# Boltzmann occupation in the Kane carrier density

**Student:** For a two-band semiconductor I have the closed form

$$n_B = N_c\,e^{\eta}F(z),\qquad F(z)=\sqrt{\frac{2z}{\pi}}\;e^{z}K_2(z),\qquad z=\frac{E_g}{2k_BT}.$$

It replaces the Fermi function by a Boltzmann factor. In an intrinsic crystal the Fermi level can't be farther from both bands than half the gap. If the gap is narrow, why should I accept that replacement?

**Lecturer:** Accept nothing until we have found the step where it is made. First the conventions. Energy $E$ and Fermi level $E_F$ are measured from the conduction-band edge, and $\eta=E_F/k_BT$. The band is isotropic, with edge mass $m$ and $g$ equivalent valleys, and it obeys

$$E\left(1+\frac{E}{E_g}\right)=\frac{\hbar^2k^2}{2m},\qquad N_c=2g\left(\frac{mk_BT}{2\pi\hbar^2}\right)^{3/2}.$$

The carriers are independent and in equilibrium, and the dispersion is continued to infinite $k$. Now set $E=\tfrac12E_g(\cosh\theta-1)$. What does the left side become?

**Student:** It becomes $\tfrac14E_g\sinh^2\theta$. So $k=k_0\sinh\theta$ with $k_0=\sqrt{mE_g/2}/\hbar$.

**Lecturer:** And $E+\tfrac12E_g=\tfrac12E_g\cosh\theta$, which is the energy of a relativistic particle with rest energy $E_g/2$ and rapidity $\theta$. Counting states, with two spins, gives

$$n=\frac{g}{\pi^2}\int_0^\infty k^2f\,dk=\frac{gk_0^3}{\pi^2}\int_0^\infty\sinh^2\theta\,\cosh\theta\;f(\theta)\,d\theta .$$

**Student:** There is no Boltzmann factor in that yet.

**Lecturer:** Right, $f$ is still free. The Fermi function can be written as

$$f=\frac{w}{1+w},\qquad w(\theta)=e^{\eta+z-z\cosh\theta}.$$

The assumption enters here, as $f\to w$. Integrating by parts then gives

$$\int_0^\infty\sinh^2\theta\cosh\theta\,e^{-z\cosh\theta}d\theta=\frac1z\int_0^\infty\cosh2\theta\,e^{-z\cosh\theta}d\theta=\frac{K_2(z)}{z}.$$

Since $k_0^2=mk_BTz/\hbar^2$, the prefactor is $gk_0^3/\pi^2=N_c\sqrt{2/\pi}\,z^{3/2}$, and your closed form follows.

**Student:** So dropping the assumption costs me the Bessel function?

**Lecturer:** No, it gives you more of them. For $\eta<0$ we have $w<1$ at every $\theta$, so

$$\frac{w}{1+w}=w-w^2+w^3-\dots$$

The $j$-th power of $w$ has the same form as $w$ itself, with $z$ replaced by $jz$ and $\eta$ by $j\eta$.

**Student:** I object to the convergence. The $j$-th term contains $e^{j(\eta+z)}$. If the Fermi level is above midgap, $\eta+z$ is positive and that factor grows with $j$.

**Lecturer:** It multiplies $K_2(jz)$, which contains a decay $e^{-jz}$. Group them together:

$$n=N_c\sqrt{\frac{2z}{\pi}}\sum_{j=1}^{\infty}(-1)^{j+1}e^{j(\eta+z)}\frac{K_2(jz)}{j}
=N_c\sum_{j=1}^{\infty}(-1)^{j+1}\frac{e^{j\eta}}{j^{3/2}}F(jz).$$

The partial sums of the series for $f$ lie between 0 and $w$, and $w$ is integrable with the weight $\sinh^2\theta\cosh\theta$. Dominated convergence therefore allows integration term by term. The condition is $\eta<0$, not $\eta+z<0$.

**Student:** Then the first correction is the $j=2$ term divided by the $j=1$ term.

**Lecturer:** Yes:

$$n\approx n_B(1-\delta),\qquad \delta=\frac{e^{\eta}}{2^{3/2}}\,\frac{F(2z)}{F(z)}=e^{\eta+z}\,\frac{K_2(2z)}{2K_2(z)}.$$

We can also bound what is left. For positive $w$, the Fermi function lies between $w-w^2$ and $w-w^2+w^3$. The full relative deficit $\Delta=1-n/n_B$ therefore obeys

$$\delta-\delta_3<\Delta<\delta,\qquad \delta_3=\frac{e^{2\eta}}{3^{3/2}}\frac{F(3z)}{F(z)}.$$

**Student:** The factor $e^\eta/2^{3/2}$ is the parabolic answer. Shouldn't a non-parabolic band, with its extra states, make the correction worse?

**Lecturer:** Look at where the extra states are. With $x=E/k_BT$, the same function is

$$F(z)=\frac{2}{\sqrt\pi}\int_0^\infty\sqrt{x\left(1+\frac{x}{2z}\right)}\left(1+\frac{x}{z}\right)e^{-x}dx .$$

The integrand falls as $z$ grows, at every $x>0$. Hence $F(2z)<F(z)$, and at fixed $\eta$ the relative correction is smaller than in the parabolic band. The extra states lie at higher energy, where $w$ is smaller. For large $z$, $F(z)$ approaches $1+15/(8z)=1+15k_BT/(4E_g)$, so the ratio $F(2z)/F(z)$ tends to 1 and the parabolic correction returns.

**Student:** Fine, but I still need $\eta$. In intrinsic PbSe at 500 K, doesn't dropping Boltzmann statistics also move the Fermi level? Then you would have corrected the density at the wrong $\eta$.

**Lecturer:** That depends on the valence band. In our model it is the mirror image of the conduction band, with the same $m$ and $g$. Holes then have the same density function, evaluated at $\eta_h=-2z-\eta$. Without charged dopants, neutrality reads $n(\eta)=n(-2z-\eta)$. The function $n$ increases strictly with $\eta$, so the arguments must agree.

**Student:** That gives $\eta=-z$, which is midgap. And you never used the form of $f$ beyond its monotonic rise with $\eta$ and electron–hole symmetry.

**Lecturer:** So the level stays at midgap under either statistics, and the whole correction is in the density. With $\eta+z=0$ it reduces to

$$\boxed{\;\delta_i=\frac{K_2(2z)}{2K_2(z)}\;}$$

**Student:** You still owe me a mass and a valley number for PbSe.

**Lecturer:** They sit in $N_c$, which cancels from $\delta_i$. The gap does not cancel. For the model of PbSe at 500 K I take an assumed gap of 0.35 eV, so the numbers belong to that model. Then:

- $z=$ 4.06, and $\eta=-z$;
- the parabolic part of the correction, $e^{\eta}/2^{3/2}$, is 0.609 percent;
- the non-parabolic ratio $F(2z)/F(z)$ is 0.824;
- their product is $\delta_i=$ 0.502 percent.

The Boltzmann form overestimates the density, and the first correction lowers it by that last percentage.

**Student:** I can estimate it faster. At the band edge, the Boltzmann factor exceeds the Fermi function by the largest relative amount. The missing fraction there is $e^\eta/(1+e^\eta)$, or 1.69 percent. That isn't your number.

**Lecturer:** Yours is the missing fraction of the occupation at one energy. The density averages that fraction over all electrons, and it falls as the energy rises. Your estimate is therefore an upper bound on $\Delta$. Integrating the full Fermi function numerically gives $\Delta=$ 0.498 percent, inside the bracket set by $\delta_i$ and $\delta_3=$ 0.00439 percent.

**Student:** Then why carry the Bessel function at all, if the corrections are that small?

**Lecturer:** You are mixing two corrections. Here $F(z)=$ 1.51, so at the same $\eta$ non-parabolicity raises the Boltzmann density by 50.8 percent over the parabolic value. The statistical correction is the smaller of the two in this model. Keeping $F$ while dropping $\delta_i$ is a consistent choice if the density is wanted to a tolerance wider than $\delta_i$.

**Student:** You assumed the gap. Suppose you assumed it badly.

**Lecturer:** Then repeat the calculation at the same temperature with two other assumed gaps:

| Assumed gap (eV) | $z$ | $F(z)$ | $\delta_i$ (percent) |
|---:|---:|---:|---:|
| 0.25 | 2.90 | 1.73 | 1.51 |
| 0.35 | 4.06 | 1.51 | 0.502 |
| 0.45 | 5.22 | 1.39 | 0.163 |

Across these rows the correction grows as the gap narrows.

**Student:** So for a vanishing gap it runs away, and my original objection wins.

**Lecturer:** It grows, but it has a ceiling. Use the derivative

$$\frac{d}{dz}\left[z^2K_2(z)\right]=-z^2K_1(z)<0 .$$

So $z^2K_2(z)$ decreases with $z$. Comparing its values at $2z$ and $z$ gives $4K_2(2z)<K_2(z)$, and therefore

$$\delta_i<\frac18\qquad\text{for every }z>0 .$$

As $z\to0$, $K_2(z)$ approaches $2/z^2$ and $\delta_i$ approaches $1/8$. In the intrinsic mirror-band model, a narrow gap alone cannot push the first correction past that value.

**Student:** The word "intrinsic" is doing a lot of work there. What if I dope the crystal?

**Lecturer:** Then $\eta$ is no longer tied to $-z$, and the ceiling no longer applies in that form. Keep the gap of 0.35 eV and the same temperature, but let donors put the Fermi level at an assumed distance of 1 $k_BT$ below the conduction-band edge. The general formula gives $\delta=$ 10.7 percent for the electrons. The ratio $F(2z)/F(z)$ has not changed, so the whole increase comes from $e^\eta$.

**Student:** Can I stop at the first correction there too?

**Lecturer:** Check the next term. It is $\delta_3=$ 2.00 percent, and full integration gives $\Delta=$ 9.09 percent. The first correction alone now overshoots the deficit by 1.63 percentage points, compared with 0.0043 in the intrinsic case.

**Student:** So the gap by itself was the wrong thing to worry about. I should ask how far the Fermi level lies below the band edge, in units of $k_BT$.

**Lecturer:** Yes, because $F(2z)/F(z)<1$ gives $\delta<e^\eta/2^{3/2}$ for every gap. That bound needs the Fermi level alone. The Bessel functions then tell you how far below it the first correction lies.

All three curves fall as the Fermi level moves down from the band edge, and the first correction $\delta$ closes in on the full deficit $\Delta$. They are drawn against $-\eta$, with the gap held at 0.35 eV and the temperature at 500 K; the uppermost is the bound $e^\eta/2^{3/2}$. The vertical line marks midgap, where the intrinsic crystal sits.

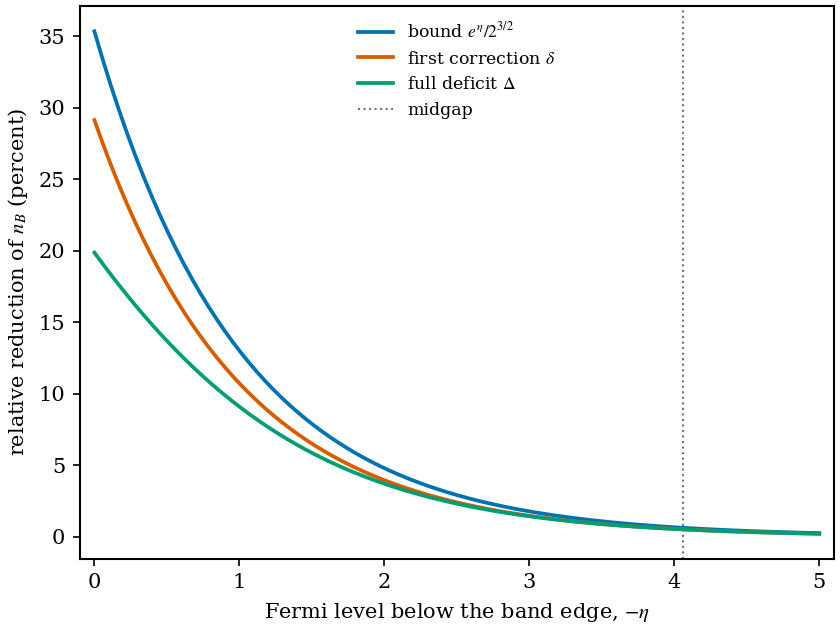

